## Premises and conventions

Consider the configuration $l^n$ with real Slater integrals $F^k$ and the Coulomb operator
$$H=\sum_{i<j}\sum_{k=0,2,\dots,2l}F^k\,\mathbf C^k(i)\cdot\mathbf C^k(j),$$
restricted to the shell. The dot means $\mathbf T\cdot\mathbf U=\sum_q(-1)^qT_qU_{-q}$. Reduced elements follow
$$\langle LM|T^k_q|L'M'\rangle=(-1)^{L-M}\begin{pmatrix}L&k&L'\\-M&q&M'\end{pmatrix}\langle L\|T^k\|L'\rangle .$$

Let $a^\dagger_{ms}$ create an electron with orbital projection $m$ and spin $s=\uparrow,\downarrow$. Put $c(m,m')=\langle lm|C^k_q|lm'\rangle$ and
$$T^k_q=\sum_{mm's}c(m,m')\,a^\dagger_{ms}a_{m's}.$$
The square $\mathbf T^k\cdot\mathbf T^k$ contains each pair twice and each electron once. The one-electron term is $r_k/(2l+1)$, with $r_k=\langle l\|C^k\|l\rangle^2$. Hence
$$H=\tfrac12n(n-1)F^0-n\varepsilon+G,\qquad G=\tfrac12\sum_{k>0}F^k\,\mathbf T^k\cdot\mathbf T^k,\qquad \varepsilon=\sum_{k>0}\frac{F^kr_k}{2(2l+1)}.\tag{1}$$
Apart from a function of $n$, the Coulomb operator is $G$.

## Quasispin and seniority

Define
$$Q_+=\sum_m(-1)^ma^\dagger_{m\uparrow}a^\dagger_{-m\downarrow},\qquad Q_-=Q_+^\dagger,\qquad Q_z=\tfrac12(n-2l-1).$$
For one term of $Q_+$, the commutator with its adjoint is $n_{m\uparrow}+n_{-m\downarrow}-1$; different terms commute with each other's adjoints. Summation gives $[Q_+,Q_-]=2Q_z$. Since $Q_+$ adds two electrons, $[Q_z,Q_\pm]=\pm Q_\pm$. These are angular-momentum relations. The pair created by $Q_+$ has $S=L=0$, so quasispin commutes with spin and orbital angular momentum.

A state of $v$ electrons annihilated by $Q_-$ is the lowest member of a quasispin multiplet. Its seniority $v$ labels the whole multiplet:
$$Q=\tfrac12(2l+1-v),\qquad M_Q=\tfrac12(n-2l-1).\tag{2}$$
States with equal $v$ and different $n$ are connected by $Q_+$ with positive ladder factors. This fixes their relative phases.

## Quasispin ranks of the Coulomb operator

The anticommutation relations give
$$[Q_+,a_{m\uparrow}]=-(-1)^ma^\dagger_{-m\downarrow},\qquad[Q_+,a_{m\downarrow}]=(-1)^ma^\dagger_{-m\uparrow},\qquad[Q_+,a^\dagger_{ms}]=0,$$
and the adjoint relations for $Q_-$. The exchange symmetry of the 3j symbol gives, for even $k$,
$$(-1)^{m+m'}c(m,m')=c(-m',-m).\tag{3}$$
With (3), the two spin contributions to the first commutator are equal:
$$[Q_+,T^k_q]=-2\sum_{mm'}(-1)^{m'}c(m,m')\,a^\dagger_{m\uparrow}a^\dagger_{-m'\downarrow}.$$
Commuting with $Q_-$ and using (3) again,
$$[Q_-,[Q_+,T^k_q]]=2T^k_q-2\sum_mc(m,m).$$
The last sum vanishes for $k>0$, because the trace of a tensor of nonzero rank is zero. Also $[Q_z,T^k_q]=0$. For an operator of quasispin rank $K$ and component 0, the double commutator has eigenvalue $K(K+1)$. Therefore $T^k_q$ with even $k>0$ has $K=1$, component 0.

A product of two such operators has rank-$K$ parts multiplied by $(1\,0\,1\,0|K\,0)$. This coefficient vanishes for $K=1$, since exchange of its first two angular momenta multiplies it by $(-1)^{2-K}$. Thus
$$G=G^{(0)}+G^{(2)}_0.\tag{4}$$
The quasispin ranks are 0 and 2.

## Selection rules

Let $\gamma$ denote the remaining labels. The Wigner–Eckart theorem gives
$$\langle\gamma'Q'M_Q|G|\gamma QM_Q\rangle=\delta_{QQ'}g_0+(Q\,M_Q\,2\,0|Q'\,M_Q)\,g_2,\tag{5}$$
where $g_0$ and $g_2$ depend on $\gamma,\gamma',Q,Q'$ but not on $n$. The triangle condition allows $|Q-Q'|\le2$. At fixed $n$, quasispins differ by integers, so (2) gives $|\Delta v|=0,2,4$.

The coefficient obeys
$$(Q\,M_Q\,2\,0|Q'\,M_Q)=(-1)^{Q-Q'}(Q\,{-M_Q}\,2\,0|Q'\,{-M_Q}).$$
For $|\Delta v|=2$ we have $|Q-Q'|=1$, and the element is odd in $M_Q$. Two results follow:

- At $n=2l+1$, where $M_Q=0$, all elements with $|\Delta v|=2$ vanish.
- Under $n\to4l+2-n$, where $M_Q\to-M_Q$, elements with $|\Delta v|=2$ reverse sign.

Elements of $G$ with $|\Delta v|=0,4$ are equal at $n$ and $4l+2-n$.

## The two ²D terms of d³ and d⁷

For $l=2$, $r_2=r_4=10/7$. Racah's parameters are defined by
$$F^0=A+\tfrac75C,\qquad F^2=49B+7C,\qquad F^4=\tfrac{63}{5}C,$$
so $\varepsilon=7B+\tfrac{14}{5}C$. Two electrons of equal spin have odd $L$, and their energy is
$$E_L=F^0-\tfrac{10}{7}\sum_{k=2,4}F^k\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix},\qquad E_P=A+7B,\quad E_F=A-8B.$$

Take $M_S=\tfrac12$ in d³: an up-spin pair with $L=1$ or 3 is coupled to one down-spin electron. Two states have total $L=2$. Three up-spin electrons are equivalent to two up-spin holes and give P and F, so both D states are doublets. Put
$$u_k(L,L')=\begin{Bmatrix}L&L'&k\\2&2&2\end{Bmatrix}.$$
For odd $L,L'$ and even $k$, the pair has
$$\langle L\|T^k\|L'\rangle=-2\sqrt{(2L+1)(2L'+1)}\,u_k(L,L')\langle2\|C^k\|2\rangle.\tag{6}$$
Opposite spins have no exchange term. The formula for a scalar product in a coupled basis therefore gives
$$H_{LL'}=\delta_{LL'}(E_L+2F^0)+\tfrac{20}{7}\sqrt{(2L+1)(2L'+1)}\sum_{k=2,4}F^ku_k(L,L')^2.$$
With $A_n=\binom{n}{2}A$, in the order P, F this is
$$H=A_3+\frac15\begin{pmatrix}84B+21C&\sqrt{21}(8B+2C)\\\sqrt{21}(8B+2C)&-34B+29C\end{pmatrix},$$
where scalars added to matrices multiply the unit matrix, here and below.

The $v=1$ state is $Q_+a^\dagger_{M\uparrow}|0\rangle$, normalized. Recoupling its $L=0$ pair gives amplitudes proportional to $\sqrt{2L+1}\begin{Bmatrix}2&2&L\\2&2&0\end{Bmatrix}$. The 6j symbol is $-1/5$ for both odd $L$. The $v=3$ state is annihilated by $Q_-$ and is thus orthogonal to the $v=1$ state. With a choice of overall phases,
$$|v{=}1\rangle=\frac{\sqrt3\,|P\rangle+\sqrt7\,|F\rangle}{\sqrt{10}},\qquad |v{=}3\rangle=\frac{\sqrt7\,|P\rangle-\sqrt3\,|F\rangle}{\sqrt{10}}.$$
In this basis,
$$H(d^3,{}^2D)=A_3+\begin{pmatrix}7B+7C&3\sqrt{21}B\\3\sqrt{21}B&3B+3C\end{pmatrix}.\tag{7}$$

The states have $Q=2$ and $Q=1$. For d³, $M_Q=-1$; for d⁷, $M_Q=1$. The off-diagonal element reverses sign, while $G$ keeps its diagonal elements. Equation (1) adds $\left[\binom{7}{2}-\binom{3}{2}\right]F^0-4\varepsilon=A_7-A_3-28B+14C$ to both diagonal elements:
$$H(d^7,{}^2D)=A_7-28B+14C+\begin{pmatrix}7B+7C&-3\sqrt{21}B\\-3\sqrt{21}B&3B+3C\end{pmatrix}.\tag{8}$$
A phase change of an entire quasispin multiplet changes both off-diagonal elements by the same factor, so their ratio remains $-1$.

## The three ²D terms of d⁵

For $M_S=\tfrac12$, d⁵ has two up-spin holes and two down-spin electrons. Start from the filled up-spin subshell and define $h_m^\dagger=(-1)^ma_{-m\uparrow}$. Equation (3) gives $\mathbf T^k_\uparrow=-\mathbf T^k_h$ for even $k>0$. Write $e$ for the down-spin electrons. Then
$$G=\tfrac12\sum_{k>0}F^k(\mathbf T_h^k\cdot\mathbf T_h^k+\mathbf T_e^k\cdot\mathbf T_e^k)-X,\qquad X=\sum_{k>0}F^k\,\mathbf T_h^k\cdot\mathbf T_e^k.$$
Each pair contributes $g_L=E_L-F^0+2\varepsilon$ to the first part, by (1) with $n=2$.

The pair momenta $(L_h,L_e)$ are PP, FF, PF or FP, each giving one D state. At $M_S=\tfrac32$, one hole and one electron give one D state. The four states therefore comprise one quartet and three doublets. The numbers of ²D terms in d¹, d³ and d⁵ are 1, 2 and 3, so the three doublets have $v=1,3,5$. There is no ⁴D term in d³, so the quartet has $v=5$.

The commutators give $[Q_+,h_m^\dagger]=-a^\dagger_{m\downarrow}$ and $[Q_-,a^\dagger_{m\downarrow}]=-h_m^\dagger$. Thus $-a^\dagger_{m\downarrow}$ and $h^\dagger_m$ form a quasispin doublet, and the filled up-spin subshell has $Q=0$. With two particles of each kind, exchange of $h$ and $e$ multiplies a state by $(-1)^Q$. Exchange maps PF to FP with a positive sign. Hence $(PF-FP)/\sqrt2$ has odd $Q$ and is the $v=3$ doublet; the other three states have even $Q$.

From (6), with all pair momenta odd, the elements of $X$ are
$$\begin{aligned}\langle L_hL_e|X|L_h'L_e'\rangle={}&\tfrac{40}{7}\sqrt{(2L_h+1)(2L_e+1)(2L_h'+1)(2L_e'+1)}\\&\times\sum_{k=2,4}F^k\begin{Bmatrix}2&L_e&L_h\\k&L_h'&L_e'\end{Bmatrix}u_k(L_h,L_h')u_k(L_e,L_e').\end{aligned}$$
In the odd state, $X$ has expectation value $-\tfrac4{49}(F^2+F^4)=-4B-\tfrac85C$. Its energy is
$$10F^0-5\varepsilon+g_P+g_F+4B+\tfrac85C=10A-4B+10C.\tag{9}$$

In the even basis PP, FF, $(PF+FP)/\sqrt2$, the same formulas give $H=10A+M/25$ with
$$M=\begin{pmatrix}126B+203C&-\sqrt{14}(48B+9C)&\sqrt7(168B+24C)\\-\sqrt{14}(48B+9C)&-594B+278C&-\sqrt2(48B+54C)\\\sqrt7(168B+24C)&-\sqrt2(48B+54C)&-132B+194C\end{pmatrix}.$$
Introduce the orthonormal vectors
$$p=\tfrac15(2,-\sqrt{14},\sqrt7),\quad r=\tfrac15(\sqrt{14},3,\sqrt2),\quad s=\tfrac15(-\sqrt7,\sqrt2,4).$$
Multiplication shows that $s$ is an eigenvector with energy $10A-18B+5C$. The hole–electron state at $M_S=\tfrac32$ has the energy
$$10F^0-3\varepsilon-\tfrac{10}{7}\sum_{k=2,4}F^k\begin{Bmatrix}2&2&2\\2&2&k\end{Bmatrix}=10A-18B+5C.$$
This eigenvalue, as a function of $B$ and $C$, differs from the other three, so $s$ is the quartet. The remaining doublets have, in the basis $p,r$,
$$H=10A+\begin{pmatrix}14C&6\sqrt{14}B\\6\sqrt{14}B&-6B+8C\end{pmatrix}.$$
Apart from $10A$, its half trace is $-3B+11C$, and the square of half the eigenvalue separation is $(3B+3C)^2+504B^2$. Therefore
$$E=10A-3B+11C\pm3\sqrt{57B^2+2BC+C^2}.\tag{10}$$
Equations (9) and (10) give all three ²D energies. The $v=3$ term is separate; the other two are combinations of $v=1$ and $v=5$.

The energy $(E-10A)/C$ of each ²D term of d⁵ is plotted against $B/C$, together with the diagonal elements for $p$ and $r$; in these units no other parameter remains. The coupling between $p$ and $r$ pushes the two mixed terms increasingly far from these diagonal elements as $B/C$ grows, while the $v=3$ term stays between them.

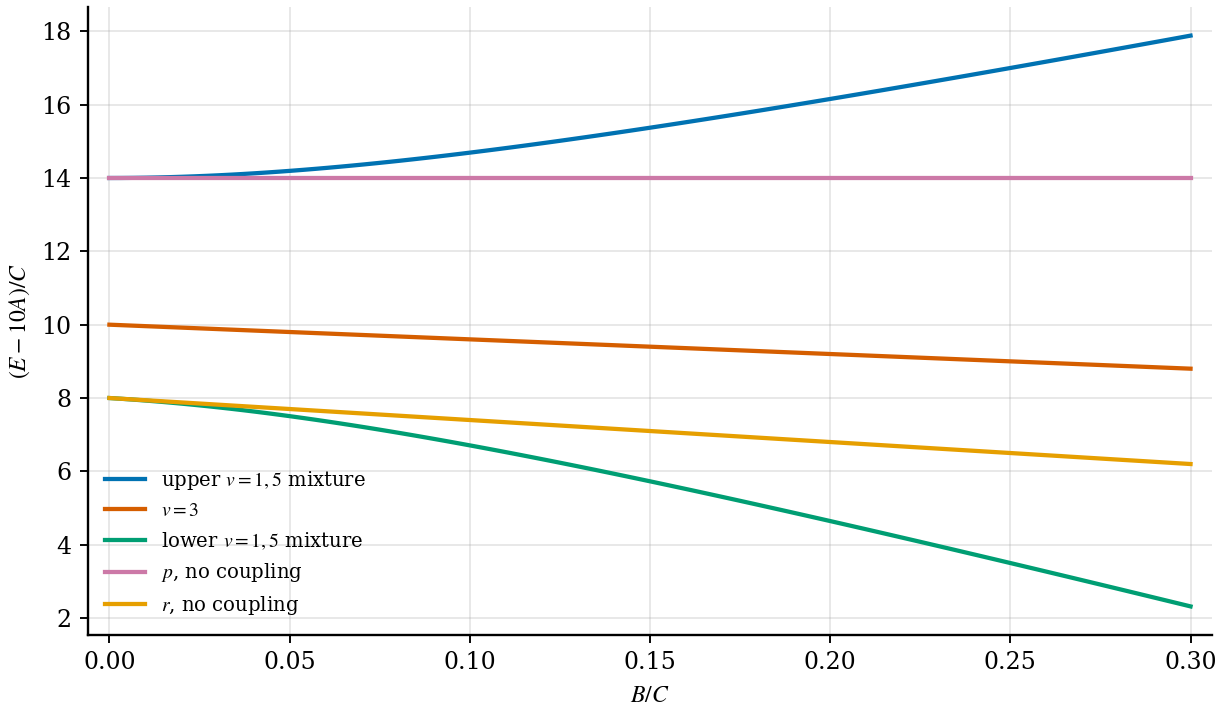

## Numerical illustration: reversal between d³ and d⁷

Consider a model d shell with assumed parameters $B=$ 0.1 eV and $C=$ 0.4 eV, the same for each $n$. The element between the $v=1$ and $v=3$ ²D states is:

| Configuration | $M_Q$ | Element (eV) |
|---|---:|---:|
| d³ | $-1$ | 1.37 |
| d⁵ | 0 | 0 |
| d⁷ | 1 | −1.37 |

For d³ and d⁷, let $\delta=2B+2C$ be half the difference of the diagonal elements, $w$ the off-diagonal element, and $R=\sqrt{\delta^2+w^2}$. The two ²D energies are separated by $2R=$ 3.40 eV in both configurations. In the lower state, the eigenvalue equation gives the amplitude ratio
$$\frac{c_{v=3}}{c_{v=1}}=-\frac{\delta+R}{w}.$$
It is −1.96 for d³ and 1.96 for d⁷. The $v=3$ weight is 0.794 in both cases: the sign reversal changes the relative phase of the two components and leaves their weights and energy separation unchanged.